Student: My attempt at the ion-matrix sheath around a wafer-stage post is marked wrong, but I cannot find the bad line. The post is a cylinder in a BF₃ plasma, and its potential is stepped from 0 to −V₀, with V₀ = 5 kV. My model has an assumed post radius a = 30 mm and an assumed ion density n₀ = 10⁹ cm⁻³.

Lecturer: Give me your premises, then the wrong attempt as you wrote it.

Student: The post is infinitely long. The ions are singly charged, uniformly spread and have not yet moved. Electrons, the model's only negative carriers, have been expelled out to a sharp edge and neutralise the ions beyond it. The potential φ and the field vanish at that edge. I use SI units, e is the elementary charge, ρ is the distance from the axis, and the edge lies at ρ = r. Poisson's equation for a < ρ < r is

(1) (1/ρ) d(ρ dφ/dρ)/dρ = −en₀/ε₀.

Integrating with zero field at the edge gives

(2) dφ/dρ = en₀(r² − ρ²)/(2ε₀ρ).

The potential rises by V₀ from a to r. With s₀² = 2ε₀V₀/(en₀), a second integration gives

(3) s₀² = r² ln(r/a) − (r² − a²)/2.

Here s₀ = 23.5 mm. I solved (3) numerically and wrote the sheath thickness as

(4) s = r = 51.4 mm. (wrong)

I define the matrix dose D as the number of ions in the sheath per unit area of post, so

(5) D = n₀π[(a + s)² − a²]/(2πa) = n₀(s + s²/(2a)).

That gave my wrong answer, D = 9.55 × 10⁹ cm⁻². But the root does satisfy (3). I checked.

Lecturer: Then turn the voltage down. What thickness do you get as V₀ goes to zero?

Student: The right side of (3) vanishes at r = a, and its derivative, 2r ln(r/a), is positive for r > a. So there is one root above a, and it tends to a. My thickness tends to 30 mm.

Lecturer: That is the symptom: a layer of bare ions as thick as the post's radius, with no voltage to hold the electrons out.

Student: I am not working at zero voltage. Why distrust the result at 5 kV?

Lecturer: Compare it with a flat target. There Poisson's equation gives V₀ = en₀s²/(2ε₀), so the planar thickness is s₀. Yours is 2.19 times that.

Student: Perhaps curvature thickens the sheath.

Lecturer: Around a post it thins it. Write (3) as the integral it came from:

s₀² = ∫ (r − ρ)(1 + r/ρ) dρ, from a to r.

Inside the sheath 1 + r/ρ exceeds 2, so the integral exceeds (r − a)². The gap between post and edge is therefore less than s₀ at every V₀ > 0. Your thickness breaks that bound.

Student: Then which line fails? For the plane I solve for the position of the edge and call it the thickness, and nobody objects.

Lecturer: For the plane your coordinate starts at the surface. Here it starts on the axis, so r includes the radius of the post itself. Lines (1) to (3) and formula (5) are sound. The faulty line is (4), which should read s = r − a. When you fed your s into (5), you counted a twice and moved the edge out to 81.4 mm. Putting that edge radius into (3) shows that it would take 34.0 kV to sustain.

Student: So I substitute r = a + s in (3):

(6) s₀² = (a + s)² ln(1 + s/a) − as − s²/2.

For small s/a this expands to s₀² = s²[1 + s/(3a) + …]. Now s vanishes with the voltage, and it tends to s₀ as a grows at fixed s₀. For my post the edge is at r = 51.4 mm, the thickness is s = 21.4 mm, and (5) gives D = 2.91 × 10⁹ cm⁻².

Lecturer: Correct. Now find the size of your error.

Student: The thickness was too large by a, which is 140 percent of the correct value. Can't I treat that as a fixed offset and subtract n₀a from the dose?

Lecturer: No, because (5) is quadratic in s. Replacing s by s + a adds n₀(s + 3a/2), here 6.64 × 10⁹ cm⁻². Your dose was 3.29 times the correct one.

Student: Does a sphere set the same trap?

Lecturer: Yes. Keep the premises on the plasma and measure ρ from the centre. Poisson's equation becomes (1/ρ²) d(ρ² dφ/dρ)/dρ = −en₀/ε₀, so dφ/dρ = en₀(r³ − ρ³)/(3ε₀ρ²). Integrating from a to r gives

(7) s₀² = (2/3)(r³/a − 3r²/2 + a²/2).

Factor it and see which length appears.

Student: It is (r − a)²(2r + a)/(3a), so

(8) s₀² = s²[1 + 2s/(3a)].

Again s is less than s₀. With the same a, n₀ and V₀, the sphere has its edge at r = 49.6 mm and a thickness of 19.6 mm. Reading r as the thickness would overstate it by a factor of 2.53.

My wrong thickness for the post, s = r, levels off at the radius a as the voltage falls, while the correct thicknesses all go to zero, with the cylinder below the plane's s₀ and the sphere lower still. I have plotted them against V₀ on a logarithmic voltage axis, holding a = 30 mm and n₀ = 10⁹ cm⁻³ fixed.

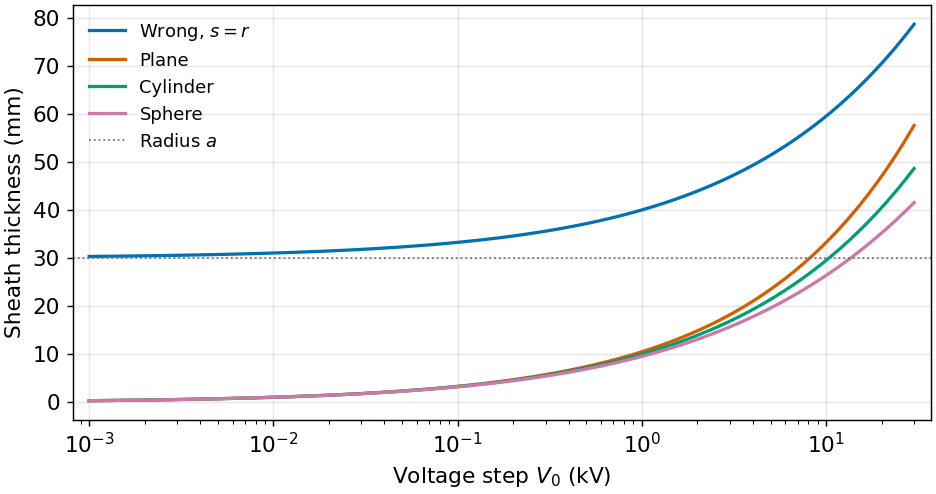

